# Equivalent soak time of a temperature ramp

A linear temperature ramp that ends at a peak $T_0$ grows oxide before the peak is reached. The equivalent soak time $t_{eq}$ is the isothermal time at $T_0$ which, from the same starting oxide, adds the same thickness. For linear-parabolic growth with little growth in the ramp, it will be shown that

$$
t_{eq}\simeq\frac{k_BT_0^2}{E_*\,r},\qquad
\frac1{E_*}=\frac1{E_L}\sum_{n=0}^{\infty}\frac{n!\,q^n}{(p+1)(p+2)\cdots(p+n)},
$$

$$
p=\frac{E_L}{E_L-E_P},\qquad q=\frac{2x_0}{A_0+2x_0}.
$$

Here $r$ is the ramp rate, $x_0$ the starting oxide thickness, $E_L$ and $E_P$ the activation energies of the linear and parabolic rate constants, and $A_0$ the linear-parabolic length at $T_0$. The product in the denominator is 1 for $n=0$.

## 1. Premises and definitions

**Growth law.** The oxide thickness $x$ obeys

$$
\frac{dx}{dt}=v(x,T)=\frac{B(T)}{A(T)+2x},
$$

and the coefficients follow the instantaneous temperature.

**Activation energies.** The oxidant pressure is constant, and the parabolic constant $B$ and the linear constant $B/A$ are

$$
B=B_\infty e^{-E_P/k_BT},\qquad \frac BA=L_\infty e^{-E_L/k_BT},
$$

with constant prefactors and $E_L>E_P>0$. Division gives

$$
A(T)=\frac{B_\infty}{L_\infty}\,e^{(E_L-E_P)/k_BT}.
$$

Thus $A$ falls as the temperature rises.

**Ramp.** The absolute temperature rises at the constant rate $r>0$ from $T_s$ to $T_0$. The starting thickness is $x_0>0$, and the ramp adds $\Delta$. Growth after the peak is not part of $\Delta$.

**Notation at the peak.** Let $A_0=A(T_0)$, $B_0=B(T_0)$ and

$$
S=A_0+2x_0,\qquad v_0=\frac{B_0}{S},\qquad w=\frac{A_0}{S},\qquad q=1-w .
$$

The rate $v_0$ is the growth rate at the peak temperature on the starting oxide. The fraction $w$ is the linear share of the growth resistance $1/v_0=A_0/B_0+2x_0/B_0$, and $q$ is the parabolic share.

## 2. From added thickness to soak time

At the fixed temperature $T_0$ the growth law separates into $(A_0+2x)\,dx=B_0\,dt$. Integration from $x_0$ to $x_0+\Delta$ gives

$$
B_0t_{eq}=A_0\Delta+2x_0\Delta+\Delta^2=S\Delta+\Delta^2 .
$$

Division by $B_0=Sv_0$ yields

$$
v_0t_{eq}=\Delta+\frac{\Delta^2}{S}.
$$

This time can be added to a later soak. At the end of the ramp the wafer has thickness $x_0+\Delta$ and temperature $T_0$, the same state as after an isothermal time $t_{eq}$. The growth law depends on this state alone, so a following soak of duration $t_h$ gives the same final oxide as one isothermal step of duration $t_{eq}+t_h$ from $x_0$.

## 3. Holding the thickness fixed in the rate

During the ramp both $x$ and $T$ change. Define a time $t_f$ by evaluating the rate at the starting thickness throughout:

$$
t_f=\frac1{v_0}\int_{\rm ramp}v(x_0,T(t))\,dt,\qquad \Delta_f=v_0t_f .
$$

The next two steps bound the difference between $t_f$ and $t_{eq}$.

**Upper bound.** Since $x\ge x_0$, the actual rate satisfies $v(x,T)\le v(x_0,T)$. Integration over the ramp gives $\Delta\le\Delta_f$. The expression for $v_0t_{eq}$ increases with $\Delta$, hence

$$
v_0t_{eq}\le\Delta_f+\frac{\Delta_f^2}{S}.
$$

**Lower bound.** Write the growth law as $(A(T)+2x)\,dx=B(T)\,dt$ and divide it by $A(T)+2x_0$:

$$
\left[1+\frac{2(x-x_0)}{A(T)+2x_0}\right]dx=v(x_0,T)\,dt .
$$

In the ramp $T\le T_0$, so $A(T)\ge A_0$. Replacing $A(T)$ by $A_0$ on the left cannot decrease that side. Integration gives

$$
\Delta+\frac{\Delta^2}{S}\ge\Delta_f .
$$

The left side is $v_0t_{eq}$. The two bounds together are

$$
t_f\le t_{eq}\le t_f\left(1+\frac{\Delta_f}{S}\right).
$$

The condition of little growth is therefore $\Delta_f/S\ll1$. In this limit $t_{eq}$ may be replaced by $t_f$, with a relative error of at most $\Delta_f/S$.

## 4. The ramp integral

Introduce the dimensionless variable and energies

$$
y=\frac{T_0}{T}-1,\qquad a=\frac{E_L}{k_BT_0},\qquad b=\frac{E_P}{k_BT_0}.
$$

The peak is at $y=0$, and the start is at $y_s=T_0/T_s-1$. Because

$$
\frac1{k_BT}-\frac1{k_BT_0}=\frac{y}{k_BT_0},
$$

the two parts of the growth resistance become

$$
\frac1{v(x_0,T)}=\frac{A}{B}+\frac{2x_0}{B}
=\frac{A_0}{B_0}e^{ay}+\frac{2x_0}{B_0}e^{by}.
$$

Multiplication by $v_0=B_0/S$ and inversion give the rate relative to its peak value:

$$
\frac{v(x_0,T)}{v_0}=g(y)=\frac1{w e^{ay}+(1-w)e^{by}} .
$$

The time element also changes. From $T=T_0/(1+y)$,

$$
dt=\frac{dT}{r}=-\frac{T_0}{r}\frac{dy}{(1+y)^2}.
$$

The minus sign reverses the limits, so that

$$
t_f=\frac{T_0}{r}\int_0^{y_s}\frac{g(y)}{(1+y)^2}\,dy .
$$

No approximation has been made in this integral.

## 5. Leading order in the thermal energy

Define the two moments

$$
J_0=\int_0^\infty g(y)\,dy,\qquad J_1=\int_0^\infty y\,g(y)\,dy .
$$

The function $(1+y)^{-2}$ is convex for $y\ge0$ and lies above its tangent at zero. Hence

$$
1-2y\le\frac1{(1+y)^2}\le1 .
$$

Since $a>b$, the relative rate obeys $e^{-ay}\le g(y)\le e^{-by}$. The part of $J_0$ beyond $y_s$ is therefore at most $e^{-by_s}/b$. Inserting these bounds into the ramp integral gives

$$
J_0-2J_1-\frac{e^{-by_s}}b\le\frac{r\,t_f}{T_0}\le J_0 .
$$

The exponential bounds also give $J_0\ge1/a$ and $J_1\le1/b^2$. The relative amount by which $rt_f/T_0$ lies below $J_0$ is thus at most

$$
\frac{2a}{b^2}+\frac ab e^{-by_s}.
$$

Let $k_BT_0/E_P=1/b$ tend to zero at fixed $E_L/E_P$ and fixed $w$, with a start low enough that $by_s$ tends to infinity. Both terms then vanish, and the leading result is

$$
t_f\simeq\frac{T_0}{r}J_0 .
$$

The start temperature has dropped out. The lower bound also identifies the first correction from the curvature of the Arrhenius law: $J_0$ is replaced by $J_0-2J_1$.

## 6. Evaluating the integral

Let $d=a-b$ and substitute $s=e^{-dy}$, for which $dy=-ds/(d\,s)$. Taking $e^{ay}$ out of the denominator of $g$ gives

$$
g(y)=\frac{e^{-ay}}{w+(1-w)e^{-dy}}
=\frac{s^{a/d}}{w+(1-w)s}.
$$

With $p=a/d=E_L/(E_L-E_P)$ and $w+(1-w)s=1-q(1-s)$, the integral becomes

$$
J_0=\frac1d\int_0^1\frac{s^{p-1}}{1-q(1-s)}\,ds .
$$

Since $0<q<1$, the denominator can be expanded as a geometric series. All its terms are nonnegative, so summation and integration may be exchanged:

$$
J_0=\frac1d\sum_{n=0}^{\infty}q^n\int_0^1s^{p-1}(1-s)^n\,ds .
$$

The beta integral is

$$
\int_0^1s^{p-1}(1-s)^n\,ds=\frac{n!}{p(p+1)\cdots(p+n)} .
$$

The factor $1/(d\,p)$ equals $1/a$, and therefore

$$
J_0=\frac1a\sum_{n=0}^{\infty}\frac{n!\,q^n}{(p+1)\cdots(p+n)} .
$$

In terms of the Gauss hypergeometric function this is $J_0={}_2F_1(1,1;p+1;q)/a$. For hand calculation, start with the term $c_0=1$ and use

$$
c_n=c_{n-1}\frac{nq}{p+n}.
$$

Each ratio is smaller than $q$. If the sum stops after $c_n$, the omitted remainder is smaller than $c_nq/(1-q)$.

Now define the effective energy $E_*=k_BT_0/J_0$. Since $a=E_L/k_BT_0$, the series for $1/E_*$ is the one stated at the beginning. Substitution into $t_f\simeq T_0J_0/r$ gives

$$
\boxed{\,t_{eq}\simeq\frac{k_BT_0^2}{E_*r}\,}
$$

to leading order in $k_BT_0/E_P$ and in $\Delta_f/S$.

## 7. Relation to the local activation energy

The slope of the growth rate in an Arrhenius plot at $T_0$ and $x_0$ defines a local activation energy:

$$
E=-\left.\frac{\partial\ln v}{\partial(1/k_BT)}\right|_{T_0,x_0}
=wE_L+(1-w)E_P
=\frac{A_0E_L+2x_0E_P}{A_0+2x_0}.
$$

The second equality follows by differentiating $\ln[we^{ay}+(1-w)e^{by}]$ at $y=0$ and multiplying by $k_BT_0$.

This energy describes the slope at the peak, whereas the ramp integral also samples lower temperatures. There the linear share of the resistance is larger, because $A(T)$ is larger, and the local activation energy rises towards $E_L$. The two energies can be compared through the strict convexity of the exponential: for $y>0$ and $0<w<1$,

$$
we^{ay}+(1-w)e^{by}>e^{\varepsilon y},\qquad \varepsilon=\frac{E}{k_BT_0}.
$$

Inversion and integration give $J_0<1/\varepsilon$, or $E_*>E$. The time $k_BT_0^2/(Er)$ is therefore longer than the leading-order equivalent time.

To find when $E$ can replace $E_*$, use $a-\varepsilon=(1-w)d$ and $b-\varepsilon=-wd$. Expansion in $d$ at fixed $\varepsilon$ and $w$ gives

$$
we^{ay}+(1-w)e^{by}
=e^{\varepsilon y}\left[1+\frac{w(1-w)d^2y^2}{2}+O(d^3y^3)\right].
$$

The first-order terms cancel. With $\int_0^\infty (y^2/2)e^{-\varepsilon y}dy=1/\varepsilon^3$, the integral becomes

$$
J_0=\frac1\varepsilon\left[1-w(1-w)\frac{d^2}{\varepsilon^2}
+O\!\left(\frac{d^3}{\varepsilon^3}\right)\right].
$$

Since $d/\varepsilon=(E_L-E_P)/E$, the replacement of $E_*$ by $E$ requires

$$
w(1-w)\frac{(E_L-E_P)^2}{E^2}\ll1
$$

when the activation energies are close. A small $k_BT_0/E$ does not by itself supply this condition, because the ratio contains no temperature factor besides the one in $w$.

Two limits need no closeness of the energies. For $w\to1$, the function $g$ tends to $e^{-ay}$ and $E_*\to E_L$. For $w\to0$, it tends to $e^{-by}$ and $E_*\to E_P$. In both limits $E$ tends to the same value as $E_*$.

## 8. Illustration: a furnace ramp in diluted steam

Consider a model silicon wafer with 300 nm of oxide at the start of a ramp in steam diluted with nitrogen. The furnace rises from 600 °C to 1100 °C at 10 K/min. The peak temperature is $T_0=$ 1373.15 K.

The model uses the following assumed parameters; $A_0$ and $B_0$ are their values at the peak.

| Assumed parameter | Value |
|---|---:|
| $A_0$ | 110 nm |
| $B_0$ | 14 nm²/s |
| $E_L$ | 2.0 eV |
| $E_P$ | 0.8 eV |

**Effective energy.** The linear share is $w=$ 0.155, the parabolic share is $q=$ 0.845, and $p=$ 1.67. The series sums to 1.69, so that

$E_*=$ 1.18 eV.

**Leading-order soak time.** The boxed formula gives

$t_{eq}\simeq k_BT_0^2/(E_*r)=$ 13.7 min.

The local activation energy is $E=$ 0.986 eV. Using it in place of $E_*$ would give 16.5 min, a longer time, in agreement with the inequality $E_*>E$.

**Size of the thermal correction.** Here $k_BT_0/E_P=$ 0.148. Replacing $J_0$ by $J_0-2J_1$ gives 11.3 min. Numerical evaluation of the full ramp integral, including the finite start temperature, gives $t_f=$ 11.8 min. The leading-order time is 17 % longer than this value.

Starting oxide thickness $x_0$ is varied in the figure, which compares the leading-order time, the time obtained with $E$ in place of $E_*$, and the full ramp integral $t_f$. The ramp from 600 to 1100 °C at 10 K/min is held fixed, as are $A_0=$ 110 nm, $E_L=$ 2.0 eV and $E_P=$ 0.8 eV. All three times rise with thickness; the error from using $E$ in place of $E_*$ is largest at intermediate thickness, while the leading-order time stays above $t_f$ throughout.

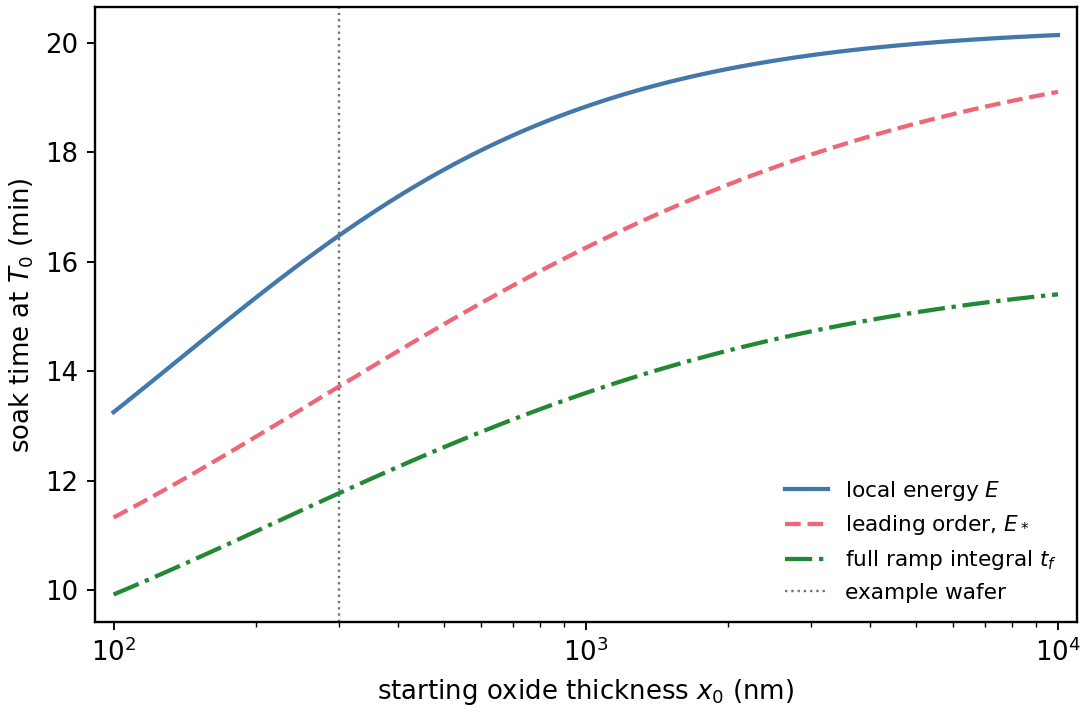

**Check of little growth.** The peak rate on the starting oxide is $v_0=$ 1.18 nm/min. It gives $\Delta_f=v_0t_f=$ 13.9 nm and $\Delta_f/S=$ 0.020. The bounds of Section 3 then place the equivalent time of the full growth law between 11.77 min and 12.00 min.

For this model, the leading-order estimate is thus a soak of 13.7 min at 1100 °C, and the full ramp integral refines it to 11.8 min.